# Unbiased partition functions from sequential Monte Carlo with resampling

A population of $N$ walkers is carried through $K$ stages, from a distribution that can be sampled to one whose partition function is wanted. At each stage the walkers receive incremental weights, are resampled in proportion to them, and are moved. Two results are derived:

1. The product over stages of the mean incremental weights has expectation $Z_K/Z_0$ for every $N\ge 1$, whatever the quality of the moves.
2. With perfect mixing its relative variance is $\frac1N\sum_k v_k$ to leading order in $1/N$. Without resampling, and with the same mixing, the average of the walkers' individual weight products has relative variance $\frac1N\left[\prod_k(1+v_k)-1\right]$.

Here $v_k$ is the relative variance of a single incremental weight at stage $k$. The results are then applied to the compression of a model slurry of silica colloids.

## 1. Premises and algorithm

Let $\gamma_k(x)\ge 0$, $k=0,\dots,K$, be unnormalised densities over configurations $x$, with

$$Z_k=\int\gamma_k(x)\,dx,\qquad \pi_k(x)=\frac{\gamma_k(x)}{Z_k},\qquad 0<Z_k<\infty .$$

The premises are:

- **Support.** Where $\gamma_{k-1}(x)=0$, also $\gamma_k(x)=0$. The incremental weight is $G_k(x)=\gamma_k(x)/\gamma_{k-1}(x)$ where $\gamma_{k-1}(x)>0$, and $0$ elsewhere.
- **Invariance.** The move at stage $k$ has a transition density $M_k(x,y)$ from $x$ to $y$ with $\int\pi_k(x)M_k(x,y)\,dx=\pi_k(y)$.
- **Start.** The walkers $x_0^1,\dots,x_0^N$ are independent draws from $\pi_0$.

For $\gamma_k=e^{-U_k/k_BT}$ the weight is $G_k=e^{-w_k/k_BT}$, where $w_k=U_k-U_{k-1}$ is the work of switching the potential at fixed configuration.

Stage $k$ consists of three steps:

1. Compute the mean weight $\bar G_k=\frac1N\sum_{i=1}^N G_k(x_{k-1}^i)$. If it is zero, set the final estimate to zero and stop.
2. Choose $N$ parents independently, taking walker $j$ with probability $G_k(x_{k-1}^j)/(N\bar G_k)$.
3. Move each copy independently with $M_k$. This gives $x_k^1,\dots,x_k^N$.

The estimate is

$$\hat R=\prod_{k=1}^K\bar G_k .$$

## 2. Unbiasedness for any population

**Expected future weight.** Set $h_K(x)=1$ and define, for $k=K,\dots,1$,

$$h_{k-1}(x)=G_k(x)\int M_k(x,y)\,h_k(y)\,dy .$$

The function $h_k(x)$ is the expected product of the remaining weights for a single walker at $x$ after stage $k$. Since $\pi_{k-1}G_k=\gamma_k/Z_{k-1}=(Z_k/Z_{k-1})\,\pi_k$, invariance gives

$$\int\pi_{k-1}h_{k-1}\,dx=\frac{Z_k}{Z_{k-1}}\iint\pi_k(x)M_k(x,y)h_k(y)\,dx\,dy=\frac{Z_k}{Z_{k-1}}\int\pi_kh_k\,dy .$$

Repeating this from $k=1$ to $K$ and using $\int\pi_Kh_K\,dx=1$ yields

$$\int\pi_0h_0\,dx=\prod_{k=1}^K\frac{Z_k}{Z_{k-1}}=\frac{Z_K}{Z_0}.$$

**A quantity with constant expectation.** Define

$$S_k=\left(\prod_{j=1}^k\bar G_j\right)\frac1N\sum_{i=1}^Nh_k(x_k^i),$$

with $S_k=0$ after a stop. Hold the population at stage $k-1$ and its history fixed, and let $\bar G_k>0$. Each new walker has the same conditional distribution, so the average of $h_k$ over the new population has the conditional expectation

$$\sum_{j=1}^N\frac{G_k(x_{k-1}^j)}{N\bar G_k}\int M_k(x_{k-1}^j,y)h_k(y)\,dy=\frac{1}{\bar G_k}\,\frac1N\sum_{j=1}^Nh_{k-1}(x_{k-1}^j).$$

The factor $\bar G_k$ in $S_k$ cancels the denominator. Hence

$$E[S_k\mid\text{history to }k-1]=S_{k-1}.$$

If $\bar G_k=0$, every $G_k(x_{k-1}^j)$ vanishes. Then every $h_{k-1}(x_{k-1}^j)$ vanishes too, and both sides are zero.

Taking expectations over all stages gives $E[S_K]=E[S_0]$. Because $h_K=1$, $S_K=\hat R$. Because the initial walkers are drawn from $\pi_0$, $E[S_0]=\int\pi_0h_0\,dx$. Therefore

$$\boxed{E[\hat R]=\frac{Z_K}{Z_0}\quad\text{for every }N\ge1.}$$

The proof uses invariance of the moves but no assumption about how fast they decorrelate the walkers. Since the logarithm is concave, Jensen's inequality gives $E[\ln\hat R]\le\ln(Z_K/Z_0)$. The unbiased quantity is thus the ratio of partition functions, while the free-energy estimate $-k_BT\ln\hat R$ lies on average at or above the true difference.

## 3. A two-state check with imperfect moves

Take states 0 and 1 with $\gamma_0=(1,1)$, $\gamma_1=(1,g)$ and $\gamma_2=(1,gu)$, where $g,u>0$. The weights are $G_1=(1,g)$ and $G_2=(1,u)$. The move after stage 1 redraws the state from $\pi_1$ with probability $m$ and otherwise leaves it alone. This move preserves $\pi_1$.

Let $c=(1+gu)/(1+g)$ be the mean of $G_2$ under $\pi_1$. Starting from state 0 or 1, the expected value of $G_2$ after the move is

$$e_0=(1-m)+mc,\qquad e_1=(1-m)u+mc .$$

For $N=2$ the initial pairs contribute as follows.

| Initial pair | Probability | $\bar G_1$ | Expected $\bar G_2$ |
|---|---|---|---|
| both in 0 | $1/4$ | $1$ | $e_0$ |
| one in each | $1/2$ | $(1+g)/2$ | $(e_0+ge_1)/(1+g)$ |
| both in 1 | $1/4$ | $g$ | $e_1$ |

Multiplying along the rows and adding gives

$$E[\hat R]=\frac{e_0}{4}+\frac{e_0+ge_1}{4}+\frac{ge_1}{4}=\frac{e_0+ge_1}{2}=\frac{1+gu}{2}=\frac{Z_2}{Z_0}.$$

The mixing probability $m$ has dropped out, even at $m=0$, where copies stay identical.

## 4. Variance with perfect mixing

Now add two premises. First, $M_k(x,y)=\pi_k(y)$: each move returns a fresh draw from $\pi_k$, independent of its starting point. Second, the weights have finite second moments. Write

$$r_k=E_{\pi_{k-1}}[G_k]=\frac{Z_k}{Z_{k-1}},\qquad v_k=\frac{\operatorname{Var}_{\pi_{k-1}}(G_k)}{r_k^2}.$$

**With resampling.** The population entering stage $k$ consists of $N$ independent draws from $\pi_{k-1}$, independent of earlier stages. If the run has stopped, fictitious fresh populations may be supplied for the later stages, because the product already contains a zero. Thus $\hat R$ has the distribution of a product of independent means. The variance of a mean of $N$ independent weights is $r_k^2v_k/N$, so

$$E[\bar G_k^2]=r_k^2\left(1+\frac{v_k}{N}\right).$$

Multiplying over stages and dividing by $(Z_K/Z_0)^2=\prod_kr_k^2$ gives

$$\boxed{\frac{\operatorname{Var}\hat R}{(Z_K/Z_0)^2}=\prod_{k=1}^K\left(1+\frac{v_k}{N}\right)-1=\frac1N\sum_{k=1}^Kv_k+O(N^{-2})}$$

at fixed $K$ and $v_k$. With $\Sigma=\sum_kv_k$, the inequalities $1+\sum_k a_k\le\prod_k(1+a_k)\le e^{\sum_k a_k}$ for $a_k\ge0$ bound the relative variance between $\Sigma/N$ and $e^{\Sigma/N}-1$. The leading term therefore applies when $\Sigma\ll N$.

**Without resampling.** Each walker keeps its own product $W^i=\prod_kG_k(x_{k-1}^i)$, and the estimate is $\bar W=\frac1N\sum_iW^i$. Perfect mixing makes the factors of $W^i$ independent, so

$$E[W]=\prod_kr_k,\qquad E[W^2]=\prod_kr_k^2(1+v_k).$$

The $N$ walkers are independent, which gives

$$\boxed{\frac{\operatorname{Var}\bar W}{(Z_K/Z_0)^2}=\frac1N\left[\prod_{k=1}^K(1+v_k)-1\right].}$$

**Comparison.** Expand both products. A term containing $q\ge1$ different factors $v_k$ carries $N^{-q}$ with resampling and $N^{-1}$ without it. Since $N^{-q}\le N^{-1}$ and all terms are nonnegative, the variance of $\hat R$ does not exceed that of $\bar W$ under these premises. At $N=1$ the two variances coincide.

## 5. Hard-sphere compression

Model the silica colloids as $n$ identical hard spheres of diameter $\sigma$ in a periodic cube of edge $L_k$ and volume $V_k=L_k^3$. The solvent is not represented, and the potential energy is zero without overlap and infinite with it. The packing fraction is $\phi_k=n\pi\sigma^3/(6V_k)$.

Use scaled positions $s_i=r_i/L_k$. Let $\gamma_k(s)=1$ if all nearest-image distances between different spheres are at least $\sigma/L_k$, and $0$ otherwise. Compression raises this threshold, so the support premise holds. The weight $G_k$ is 1 if a configuration survives the compression step and 0 if an overlap appears. Resampling copies survivors with equal probability.

**Stage variance.** Let $p_k=Z_k/Z_{k-1}$ be the survival probability. Since $G_k^2=G_k$,

$$v_k=\frac{p_k-p_k^2}{p_k^2}=\frac1{p_k}-1,\qquad \prod_k(1+v_k)=\prod_k\frac1{p_k}=\frac{Z_0}{Z_K}.$$

**Choice of steps.** Define $A=-\ln(Z_K/Z_0)$ and $\Delta_k=-\ln p_k$, so that $\sum_k\Delta_k=A$. Since the exponential is convex, $\sum_k(e^{\Delta_k}-1)$ at fixed $K$ is smallest for equal $\Delta_k=A/K$. Then

$$\Sigma=K\left(e^{A/K}-1\right)\longrightarrow A\quad(K\to\infty).$$

In this limit, the leading relative variance is $A/N$ with resampling, against $(e^A-1)/N$ without it.

**Survival from the equation of state.** The configurational integral is $Q=V^nZ$. With $P=k_BT\,\partial\ln Q/\partial V$ and $V\,\partial/\partial V=-\phi\,\partial/\partial\phi$ at fixed $n$ and $\sigma$, the compressibility factor is

$$\zeta=\frac{PV}{nk_BT}=1-\frac{\phi}{n}\frac{d\ln Z}{d\phi}.$$

Integration gives $A=n\int_{\phi_0}^{\phi_K}(\zeta-1)\,d\phi/\phi$. As an assumed model for the $n$ spheres, take the Carnahan–Starling equation

$$\zeta=\frac{1+\phi+\phi^2-\phi^3}{(1-\phi)^3},\qquad \frac{\zeta-1}{\phi}=\frac{4-2\phi}{(1-\phi)^3}.$$

An antiderivative of the last expression is

$$a(\phi)=\frac{\phi(4-3\phi)}{(1-\phi)^2},$$

as differentiation confirms. Hence $A=n[a(\phi_K)-a(\phi_0)]$. With $t=1/(1-\phi)$, $a=(t-1)(t+3)=(t+1)^2-4$. Solving for $\phi$ gives the packing fractions of equal steps:

$$\phi_k=1-\frac{1}{\sqrt{a_k+4}-1},\qquad a_k=a(\phi_0)+\frac{kA}{nK}.$$

## 6. Numerical illustration

Compress 32 model silica spheres, with an assumed diameter of 50 nm, from a packing fraction of 0.3 to 0.4. The box edge falls from 191 nm to 174 nm. Use 40 equal steps in $a$, 2000 walkers and perfect mixing.

The equation of state gives $A=$ 38.8. Each stage has survival probability 0.379 and $v_k=$ 1.64, so $\Sigma=$ 65.6. The first step ends at a packing fraction of 0.3030, and the last one starts at 0.3979.

| Quantity | With resampling | Without resampling |
|---|---|---|
| Leading relative variance, $\Sigma/N$ | 0.0328 | — |
| Full relative variance | 0.0333 | 3.62 × 10¹³ |
| Relative standard deviation | 0.183 | 6.02 × 10⁶ |

Without resampling, the expected number of walkers that survive all stages is $Ne^{-A}=$ 2.76 × 10⁻¹⁴. Matching the full variance of the resampled run would take 2.17 × 10¹⁸ walkers.

The full relative variance of the estimate of $Z_K/Z_0$ is plotted against the final packing fraction $\phi_K$, for 32 spheres compressed from a packing fraction of 0.3 in 40 equal steps in $a$, with 2000 walkers and perfect mixing. The two curves nearly meet for the smallest compressions, but without resampling the variance passes 1 already at $\phi_K=$ 0.323 and keeps climbing by orders of magnitude. With resampling it is still only 0.0333 at $\phi_K=$ 0.4.

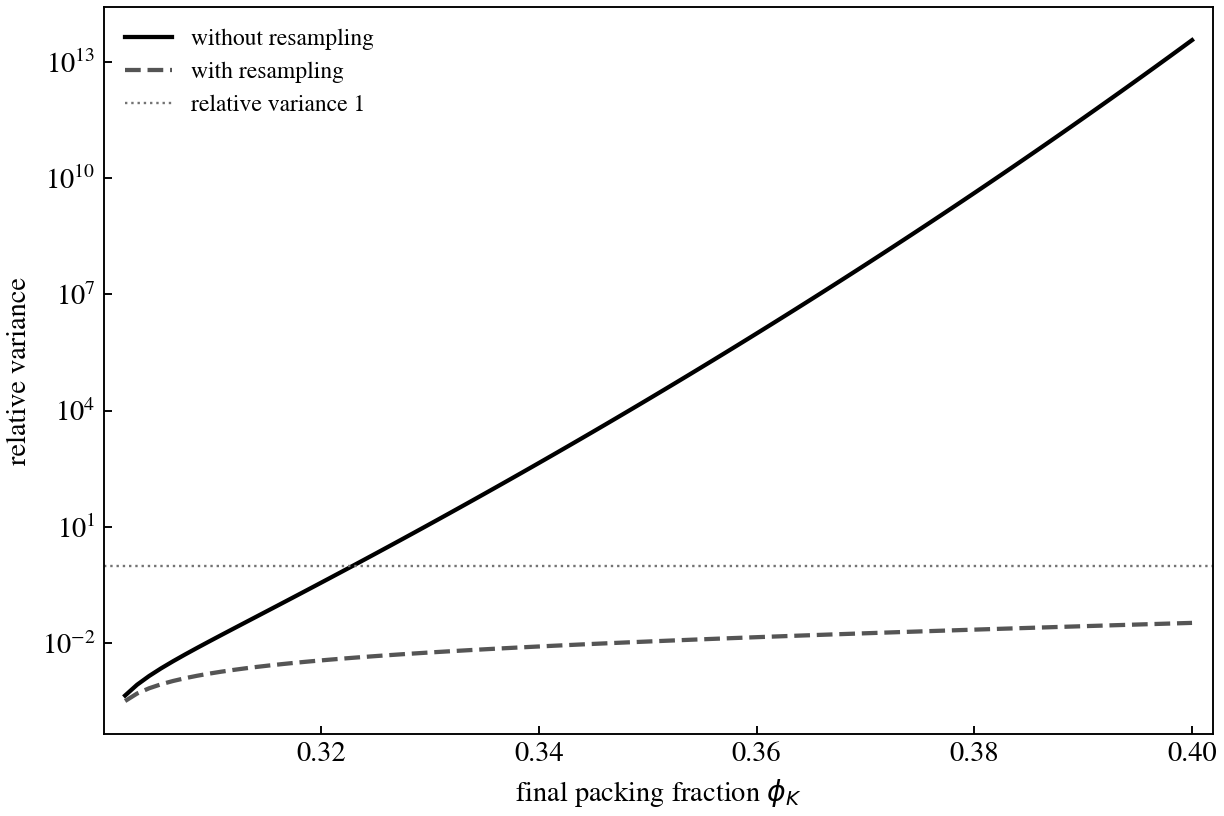

The physical free-energy change also contains the volume factor in $Q=V^nZ$:

$$\frac{\Delta F}{k_BT}=n\ln\frac{\phi_K}{\phi_0}+A .$$

For this model it equals 48.0. The volume factor is known and multiplies the estimate by a constant, so it leaves the relative variances in the table unchanged.